# Appendix: Spin-free modified Dirac SCF equations

**Conventions.** Hartree atomic units are used, so that $c=1/\alpha$. The operators are $\mathbf p=-\mathrm i\nabla$, $T=p^2/2$ and $\mathbf L=\mathbf r\times\mathbf p$. The Pauli matrices obey $\sigma_i\sigma_j=\delta_{ij}+\mathrm i\,e_{ijk}\sigma_k$, where $e_{ijk}$ is the Levi-Civita symbol and repeated Cartesian indices are summed. An operator acts on everything to its right, except that $(\nabla V)$ denotes a function.

The nuclei are fixed, there is no magnetic field, the potential $V$ is real and local, and energies are measured from the electron's rest energy. The states are bound, and surface terms vanish in partial integrations. A solution is called *electronic* if its energy stays finite as $c\to\infty$. Wherever an expansion in $\alpha^2$ is used, it is a premise that it exists to the order stated, with finite matrix elements.

## Problem 1. The modified Dirac equation

The Dirac equation for the large and small two-spinors is

$$V\psi^L+c\,\boldsymbol\sigma\cdot\mathbf p\,\psi^S=\varepsilon\psi^L,\qquad c\,\boldsymbol\sigma\cdot\mathbf p\,\psi^L+(V-2c^2)\psi^S=\varepsilon\psi^S. \tag{1}$$

Write $\psi^L=u$ and $\psi^S=\boldsymbol\sigma\cdot\mathbf p\,\phi/(2c)$, where the pseudo-large component $\phi$ vanishes at infinity. Find a Hermitian eigenvalue problem for $(u,\phi)$ and its metric.

**Solution.** The components of $\mathbf p$ commute, so $(\boldsymbol\sigma\cdot\mathbf p)^2=2T$. The first equation becomes $Vu+T\phi=\varepsilon u$. Apply $\boldsymbol\sigma\cdot\mathbf p/(2c)$ to the second. No solution is gained, because $\|\boldsymbol\sigma\cdot\mathbf p\,f\|=\|\nabla f\|$ is nonzero for every nonzero $f$ that vanishes at infinity. The term in $u$ becomes $Tu$, the term $-2c^2\psi^S$ becomes $-T\phi$, and the right side becomes $\varepsilon T\phi/(2c^2)$. Hence

$$\begin{pmatrix}V&T\\T&\dfrac{(\boldsymbol\sigma\cdot\mathbf p)V(\boldsymbol\sigma\cdot\mathbf p)}{4c^2}-T\end{pmatrix}\begin{pmatrix}u\\\phi\end{pmatrix}=\varepsilon\begin{pmatrix}1&0\\0&\dfrac{T}{2c^2}\end{pmatrix}\begin{pmatrix}u\\\phi\end{pmatrix}. \tag{2}$$

Both matrices are Hermitian. The metric on the right is positive and reproduces the Dirac norm:

$$\langle\psi^L|\psi^L\rangle+\langle\psi^S|\psi^S\rangle=\langle u|u\rangle+\frac{\langle\phi|T|\phi\rangle}{2c^2}=1.$$

## Problem 2. Separating the spin

Split Eq. (2) into a spin-free and a spin-dependent part, and show that the spin-free equation is real.

**Solution.** The Pauli matrices occur in the lower right block and nowhere else. Their product rule gives

$$(\boldsymbol\sigma\cdot\mathbf p)V(\boldsymbol\sigma\cdot\mathbf p)=\mathbf p\cdot V\mathbf p+\mathrm i\,\boldsymbol\sigma\cdot(\mathbf pV\times\mathbf p).$$

Now $p_iVp_j=Vp_ip_j-\mathrm i(\partial_iV)p_j$, and the symmetric part $Vp_ip_j$ drops out of the cross product. The spin-dependent part of the block is therefore the spin–orbit operator

$$h_{\rm so}=\frac{\mathrm i\,\boldsymbol\sigma\cdot(\mathbf pV\times\mathbf p)}{4c^2}=\frac{\boldsymbol\sigma\cdot[(\nabla V)\times\mathbf p]}{4c^2}. \tag{3}$$

Dropping it defines the spin-free equation

$$\begin{pmatrix}V&T\\T&\dfrac{\mathbf p\cdot V\mathbf p}{4c^2}-T\end{pmatrix}\begin{pmatrix}u\\\phi\end{pmatrix}=\varepsilon_{\rm sf}\begin{pmatrix}1&0\\0&\dfrac{T}{2c^2}\end{pmatrix}\begin{pmatrix}u\\\phi\end{pmatrix}. \tag{4}$$

The operators $T=-\nabla^2/2$ and $\mathbf p\cdot V\mathbf p=-\nabla\cdot V\nabla$ are real and symmetric. The solutions can thus be chosen as a pair of real spatial functions times a constant spin function, and each spatial solution occurs with both spins. The metric is that of Eq. (2), and no expansion in $1/c$ has been made.

## Problem 3. The self-consistent field

Let the electrons interact by the instantaneous Coulomb repulsion, and let $V$ be the nuclear potential. Derive the spin-free equations for a closed-shell determinant of electronic solutions.

**Solution.** The repulsion integrals depend on the orbitals through the pair densities

$$\psi_a^\dagger\psi_b=u_a^\dagger u_b+\frac{1}{4c^2}\left[\partial_i\phi_a^\dagger\,\partial_i\phi_b+\mathrm i\,e_{ijk}\,\partial_i\phi_a^\dagger\,\sigma_k\,\partial_j\phi_b\right].$$

Multiplied by a potential $w$ and integrated, the last term gives the matrix element of Eq. (3) with $w$ in place of $V$. It is dropped as well. For real spatial orbitals with the same spin there remains

$$\rho_{ab}=u_au_b+\frac{\nabla\phi_a\cdot\nabla\phi_b}{4c^2},\qquad w_{ab}(\mathbf r)=\int\frac{\rho_{ab}(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',$$

while the pair density of opposite spins vanishes. Orthonormality in the metric reads $\int\rho_{ab}\,d^3r=\delta_{ab}$. By the Slater–Condon rules the electronic energy is

$$E=2\sum_a h_{aa}+\sum_{a,b}\int\left(2\rho_{aa}w_{bb}-\rho_{ab}w_{ab}\right)d^3r,$$

where the sums run over doubly occupied orbitals and $h_{aa}$ is the expectation value of the left matrix in Eq. (4).

Make $E-2\sum_{a,b}\varepsilon_{ab}\int\rho_{ab}\,d^3r$ stationary. At fixed $w$, varying the first orbital in $\int w\rho_{ab}\,d^3r$ gives $wu_b$ as the coefficient of $\delta u_a$. After a partial integration it gives $\mathbf p\cdot w\mathbf p\,\phi_b/(4c^2)$ as the coefficient of $\delta\phi_a$. Counting the places in which orbital $a$ occurs yields a common factor 4, which cancels. An orthogonal transformation of the occupied orbitals leaves $E$ unchanged and diagonalises the symmetric matrix $\varepsilon_{ab}$. With $U=V+2\sum_b w_{bb}$ the result is

$$Uu_a-\sum_b w_{ab}u_b+T\phi_a=\varepsilon_au_a, \tag{5}$$

$$Tu_a-T\phi_a+\frac{1}{4c^2}\Big[\mathbf p\cdot U\mathbf p\,\phi_a-\sum_b\mathbf p\cdot w_{ab}\mathbf p\,\phi_b\Big]=\frac{\varepsilon_a}{2c^2}T\phi_a. \tag{6}$$

These are the **spin-free modified Dirac SCF equations**. They are real and contain no spin matrix. The potentials $w_{ab}$ depend on the solutions, so the equations have to be solved self-consistently.

## Problem 4. The nonrelativistic limit

Find the limit $c\to\infty$ of Eqs. (2) and (4) and of the SCF equations for electronic solutions.

**Solution.** The terms with $1/c^2$ vanish, and $h_{\rm so}$ is among them. Equations (2) and (4) therefore have the same limit,

$$Vu+T\phi=\varepsilon u,\qquad T(u-\phi)=0.$$

A harmonic function that vanishes at infinity is zero, so $\phi=u$. In terms of the rescaled small component $\chi=c\psi^S=\boldsymbol\sigma\cdot\mathbf p\,\phi/2$ the two equations become

$$Vu+\boldsymbol\sigma\cdot\mathbf p\,\chi=\varepsilon u,\qquad\boldsymbol\sigma\cdot\mathbf p\,u-2\chi=0. \tag{7}$$

This is the Lévy-Leblond equation. Eliminating $\chi$ gives the Schrödinger equation $(T+V)u=\varepsilon u$. In the same limit Eq. (6) gives $\phi_a=u_a$, the pair density becomes $u_au_b$, and Eq. (5) becomes the closed-shell Hartree–Fock equation.

## Problem 5. Energies through order $\alpha^2$

For a fixed central potential, show that the spin-free energy is the $(2j+1)$-weighted average of the Dirac energies through order $\alpha^2$. Evaluate the terms for a hydrogen-like $2p$ level.

**Solution.** Write Eq. (2) as $(H_0+\alpha^2H_1)x=\varepsilon(M_0+\alpha^2M_1)x$, with $M_0=\mathrm{diag}(1,0)$ and $M_1=\mathrm{diag}(0,p^2/4)$. Put $\varepsilon=\varepsilon_0+\alpha^2\varepsilon_1$ and $x=x_0+\alpha^2x_1$. Problem 4 gives $x_0=(u_0,u_0)$, where $u_0$ is a normalised Schrödinger solution. The terms of order $\alpha^2$ are

$$(H_0-\varepsilon_0M_0)x_1+(H_1-\varepsilon_0M_1-\varepsilon_1M_0)x_0=0.$$

Projection on the unperturbed level removes $x_1$. The shifts $\alpha^2\varepsilon_1$ are thus the eigenvalues, within that level, of $\alpha^2\,\mathbf p\cdot(V-\varepsilon_0)\mathbf p/4+h_{\rm so}$.

For the spin-free part use $\mathbf p\cdot V\mathbf p=\tfrac12(p^2V+Vp^2)+\tfrac12(\nabla^2V)$ and $(V-\varepsilon_0)u_0=-p^2u_0/2$:

$$\varepsilon_1^{\rm sf}=\tfrac14\langle u_0|\mathbf p\cdot(V-\varepsilon_0)\mathbf p|u_0\rangle=-\tfrac18\|p^2u_0\|^2+\tfrac18\langle u_0|(\nabla^2V)|u_0\rangle. \tag{8}$$

These are the mass–velocity and Darwin terms.

In a central field $(\nabla V)\times\mathbf p=(V'/r)\mathbf L$. The operator $\boldsymbol\sigma\cdot\mathbf L$ has the eigenvalue $\xi=j(j+1)-l(l+1)-3/4$, which is $l$ for $j=l+1/2$ and $-(l+1)$ for $j=l-1/2$. To first order in $h_{\rm so}$,

$$\varepsilon_j=\varepsilon_{\rm sf}+\tfrac12\xi\zeta,\qquad\zeta=\frac{1}{2c^2}\Big\langle\phi\Big|\frac{V'}{r}\Big|\phi\Big\rangle, \tag{9}$$

where $(u,\phi)$ is the normalised spin-free solution. Replacing $\phi$ by $u_0$ leaves $\zeta$ unchanged at order $\alpha^2$. The two multiplets have $2l+2$ and $2l$ states, and $(2l+2)\,l-2l\,(l+1)=0$. Through order $\alpha^2$, therefore,

$$\bar\varepsilon\equiv\frac{\sum_j(2j+1)\varepsilon_j}{\sum_j(2j+1)}=\varepsilon_{\rm sf}. \tag{10}$$

For $V=-Z/r$ the $2p$ radial function is $Z^{5/2}re^{-Zr/2}/\sqrt{24}$ and $\varepsilon_0=-Z^2/8$. Equations (8) and (9) give $\varepsilon_1^{\rm sf}=-7Z^4/384$ and, at lowest order, $\zeta=\alpha^2Z^4/48$. The total shifts are $-\alpha^2Z^4/128$ for $j=3/2$ and $-5\alpha^2Z^4/128$ for $j=1/2$. They equal the $\alpha^2$ terms of the Sommerfeld fine-structure formula.

## Problem 6. The average in a self-consistent field

Show that the average survives when the closed-shell field responds to the spin-dependent terms. Assume that the occupied levels are separated from the empty ones, and that the linearised spin-free SCF equations have no nonzero homogeneous solution.

**Solution.** Restore all terms dropped in Problems 2 and 3, with a factor $\lambda$. This factor occurs in the combination $\lambda\alpha^2$, so the first order in $\lambda$ contains the whole spin-dependent effect of order $\alpha^2$. Decompose the changes of the Fock operator and of the density matrix as $X=X_0+X_k\sigma_k$, and call $X_0$ the scalar part.

At fixed orbitals, each term of first order in $\lambda$ contains one Pauli matrix. In the density that generates the direct potential, this matrix is traced over the two occupied spins and gives zero. In the other terms it survives as a factor $\sigma_k$. The driving term thus has no scalar part.

The linearised equations are built from spin-free operators and a spin-free density matrix, so they do not mix $X_0$ with the $X_k$. The scalar part of the density response then obeys a homogeneous equation and vanishes by the premise. The first-order change of the Fock operator consequently has the form $X_k\sigma_k$.

The metric does not depend on $\lambda$. The sum of the first-order shifts in a degenerate level is therefore the trace of $X_k\sigma_k$ over that level. It is zero, because the level contains each spatial orbital with both spins.

Through order $\alpha^2$, **a spin-free orbital energy is the mean of the Dirac–Coulomb orbital energies into which it splits, each weighted by its degeneracy.** For a closed-shell atom the weights are $2j+1$, as in Eq. (10).

## Problem 7. A $\pi$ level of a linear molecule

Let $V$ be symmetric about the $z$ axis. Find the first-order splitting of a spin-free $\pi$ level that is degenerate with no other level, and the weights in its average.

**Solution.** Combine the two real orbitals into eigenfunctions of $L_z$ with $m=\pm1$, and attach the spin projections $m_s=\pm1/2$. The operator $h_{\rm so}$ conserves $m+m_s$. The four states have four different values of this sum, so $h_{\rm so}$ is diagonal among them.

The matrices $\sigma_x$ and $\sigma_y$ have zero expectation value at fixed $m_s$. With $r_\perp$ the distance from the axis, the remaining component is $[(\nabla V)\times\mathbf p]_z=r_\perp^{-1}(\partial V/\partial r_\perp)L_z$. The shifts are $A\,m\,m_s$, where

$$A=\frac{1}{2c^2}\Big\langle\phi\Big|\frac{1}{r_\perp}\frac{\partial V}{\partial r_\perp}\Big|\phi\Big\rangle.$$

With the label $\Omega=|m+m_s|$,

$$\varepsilon_{\Omega=3/2}=\varepsilon_\pi+\tfrac12A,\qquad\varepsilon_{\Omega=1/2}=\varepsilon_\pi-\tfrac12A, \tag{11}$$

where $\varepsilon_\pi$ is the spin-free energy. Each level holds two states. The weights are therefore equal, and $\varepsilon_\pi$ is the midpoint of the doublet through order $\alpha^2$. By Problem 6 the midpoint rule also holds in a closed-shell self-consistent field.

## Problem 8. The valence $p$ shell of a model halogen atom

Replace the self-consistent field by the fixed local model potential

$$V(r)=-\frac1r\sum_{n=0}^{2}q_ne^{-\kappa_nr},$$

with $q_0=1$, $\kappa_0=0$, $q_1=f(Z-1)$ and $q_2=(1-f)(Z-1)$. The assumed screening parameters are $f$ = 0.4, $\kappa_1$ = 1.5 bohr$^{-1}$ and $\kappa_2$ = 5 bohr$^{-1}$.

Expand both $u$ and $\phi$ in the 16 normalised functions proportional to $re^{-\eta_\mu r}Y_{1m}$, with $\eta_\mu=\eta_0\beta^\mu$ and $\mu=0,\dots,15$. The assumed basis parameters are $\eta_0$ = 0.5 bohr$^{-1}$ and $\beta$ = 1.5. Find the $5p$ levels for iodine ($Z$ = 53) and the $4p$ levels for bromine ($Z$ = 35).

**Solution.** For a pair of basis functions define $s=\eta_\mu+\eta_\nu$, $\tau_n=s+\kappa_n$ and $N=(4\eta_\mu\eta_\nu)^{5/2}/24$. After integration over angles, their product is $Nr^2e^{-sr}$ and the scalar product of their gradients is $N(3-sr+\eta_\mu\eta_\nu r^2)e^{-sr}$. Let $\mathsf S$, $\mathsf T$, $\mathsf V$, $\mathsf P$ and $\mathsf Q$ be the matrices of $1$, $T$, $V$, $\mathbf p\cdot V\mathbf p$ and $V'/r$. The radial integrals give

$$\mathsf S_{\mu\nu}=\frac{24N}{s^5},\qquad\mathsf T_{\mu\nu}=\tfrac12\eta_\mu\eta_\nu\mathsf S_{\mu\nu},\qquad\mathsf V_{\mu\nu}=-N\sum_n\frac{6q_n}{\tau_n^4},$$

$$\mathsf P_{\mu\nu}=-N\sum_nq_n\left(\frac{3}{\tau_n^2}-\frac{2s}{\tau_n^3}+\frac{6\eta_\mu\eta_\nu}{\tau_n^4}\right),\qquad\mathsf Q_{\mu\nu}=N\sum_nq_n\left(\frac{1}{\tau_n^2}+\frac{2\kappa_n}{\tau_n^3}\right).$$

Equations (2) and (4) take the common real form

$$\begin{pmatrix}\mathsf V&\mathsf T\\\mathsf T&\dfrac{\mathsf P+\xi\mathsf Q}{4c^2}-\mathsf T\end{pmatrix}\mathsf x=\varepsilon\begin{pmatrix}\mathsf S&0\\0&\dfrac{\mathsf T}{2c^2}\end{pmatrix}\mathsf x. \tag{12}$$

Here $\xi=0$ gives the spin-free levels, $\xi=1$ the $p_{3/2}$ levels and $\xi=-2$ the $p_{1/2}$ levels. Multiplying the $\mu$-th basis function of $\phi$ by $2c/\eta_\mu$ turns the metric into $\mathrm{diag}(\mathsf S,\mathsf S)$ and leaves the eigenvalues unchanged.

In each case 16 eigenvalues lie below $-c^2$. The other 16 are counted upwards as $2p,3p,\dots$ The nonrelativistic energy $\varepsilon_0$ is the corresponding eigenvalue of $\mathsf T+\mathsf V$ with metric $\mathsf S$. By the Hellmann–Feynman theorem, the constant of Eq. (9) is $\zeta=2\,\partial\varepsilon/\partial\xi$ at $\xi=0$. The results belong to the model potential in this basis:

| Quantity (eV) | Iodine model, $5p$ | Bromine model, $4p$ |
|---|---|---|
| $\varepsilon_0$ | -10.808 | -10.740 |
| $\varepsilon_{\rm sf}$ | -12.022 | -11.183 |
| $\varepsilon_{j=3/2}$ | -11.533 | -10.990 |
| $\varepsilon_{j=1/2}$ | -13.108 | -11.586 |
| $\bar\varepsilon$ | -12.058 | -11.189 |
| $\zeta$ | 1.012 | 0.391 |

Equation (12) is solved without expansion in $\alpha$, so $\bar\varepsilon-\varepsilon_{\rm sf}$ measures the terms beyond the order of Eq. (10). It is −36 meV for the iodine model and −6.1 meV for the bromine model. In both cases its magnitude is below a tenth of $\zeta$.

## Problem 9. The $\pi$ orbitals of I₂ and Br₂

Build a model dimer from the three spin-free valence $p$ orbitals of Problem 8 on each atom. Take them as orthonormal in the metric, with on-site energy $\varepsilon_{\rm sf}$ and parallel axes on the two atoms. The spin-free coupling between the atoms is $-t_\pi$ for $m=\pm1$ and $+t_\sigma$ for $m=0$, with the assumed values $t_\pi$ = 1 eV and $t_\sigma$ = 3 eV for both dimers. Take the spin–orbit operator to be $\zeta\,\mathbf L\cdot\boldsymbol\sigma/2$ on each atom, with no two-centre part.

Find the $\pi$ levels, and determine how far each spin-free level lies from the midpoint of its doublet.

**Solution.** Inversion takes a $p$ orbital on one atom into minus its partner on the other. The sums of partners are therefore ungerade and the differences gerade. The spin-free levels are

$$\varepsilon_{\pi_u}=\varepsilon_{\rm sf}-t_\pi,\quad\varepsilon_{\pi_g}=\varepsilon_{\rm sf}+t_\pi,\quad\varepsilon_{\sigma_g}=\varepsilon_{\rm sf}-t_\sigma,\quad\varepsilon_{\sigma_u}=\varepsilon_{\rm sf}+t_\sigma.$$

The spin–orbit operator conserves parity, and within each parity it has the same matrix as in the atom. Thus $A=\zeta$ in Eq. (11): to first order, both $\pi$ levels split by $\zeta$, symmetrically about their spin-free energies.

The state with $m=1$, $m_s=1/2$ has no partner of the same parity and the same $m+m_s$, so $\varepsilon_{\Omega=3/2}=\varepsilon_\pi+\zeta/2$ to all orders within the model. The state with $m=1$, $m_s=-1/2$ couples to the $\sigma$ state of the same parity with $m_s=1/2$. Since $\langle m=1|L_+|m=0\rangle=\sqrt2$, the block for $\Omega=1/2$ is

$$\begin{pmatrix}\varepsilon_\pi-\zeta/2&\zeta/\sqrt2\\\zeta/\sqrt2&\varepsilon_\sigma\end{pmatrix}.$$

Put $d=\varepsilon_\pi-\varepsilon_\sigma-\zeta/2$. The root with predominant $\pi$ character is

$$\varepsilon_{\Omega=1/2}=\varepsilon_\pi-\frac\zeta2+\delta,\qquad\delta=\frac12\left[\operatorname{sgn}(d)\sqrt{d^2+2\zeta^2}-d\right]. \tag{13}$$

The splitting is $\zeta-\delta$, and the midpoint lies at $\varepsilon_\pi+\delta/2$. The model gives the following values, all in eV:

| Level | Spin-free $\varepsilon_\pi$ | $\Omega=3/2$ | $\Omega=1/2$ | Splitting | Midpoint offset $\delta/2$ |
|---|---|---|---|---|---|
| I₂, $\pi_g$ | -11.022 | -10.516 | -11.387 | 0.871 | 0.070 |
| I₂, $\pi_u$ | -13.022 | -12.516 | -13.639 | 1.123 | -0.055 |
| Br₂, $\pi_g$ | -10.183 | -9.987 | -10.358 | 0.371 | 0.010 |
| Br₂, $\pi_u$ | -12.183 | -11.987 | -12.396 | 0.409 | -0.009 |

The shift $\delta$ has the sign of $d$, which is positive for $\pi_g$ and negative for $\pi_u$. The coupling to the $\sigma$ levels therefore narrows the $\pi_g$ doublet and widens the $\pi_u$ doublet. For small $\zeta$, Eq. (13) gives the leading term

$$\frac\delta2\simeq\frac{\zeta^2}{4(\varepsilon_\pi-\varepsilon_\sigma)}.$$

At fixed $t_\pi$ and $t_\sigma$ this is of order $\alpha^4$, so the midpoint rule of Problem 7 holds through order $\alpha^2$. In the I₂ model, the spin-free equation shifts both $\pi$ levels by -1.214 eV from their nonrelativistic positions. Restoring the spin–orbit term splits $\pi_g$ by 0.871 eV and moves its midpoint by 0.070 eV.

The spin–orbit constant $\zeta$ is varied in the figure at fixed $t_\pi$ = 1 eV and $t_\sigma$ = 3 eV, to compare the midpoint offset $\delta/2$ from Eq. (13) with its leading term. The offsets start with zero slope, as the midpoint rule requires, and grow upwards for $\pi_g$ and downwards for $\pi_u$. The leading term is close to the full result at the $\zeta$ of the Br₂ model, while at that of the I₂ model it visibly underestimates the magnitude of the offset for $\pi_g$ and overestimates it for $\pi_u$.

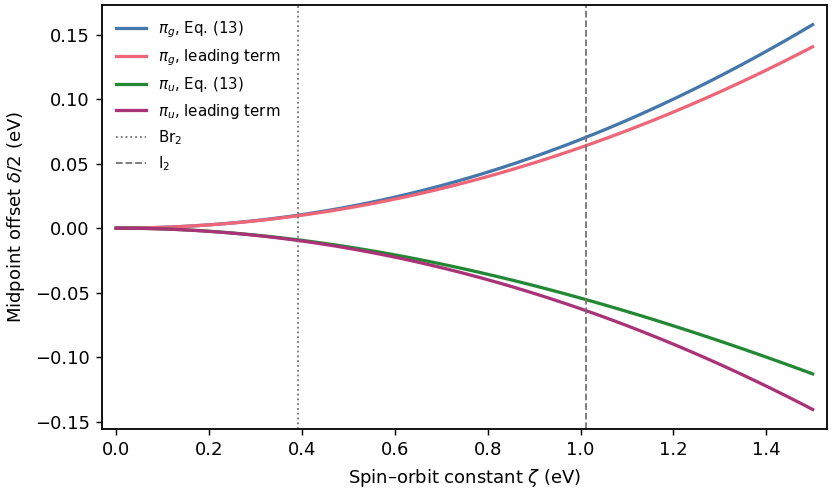

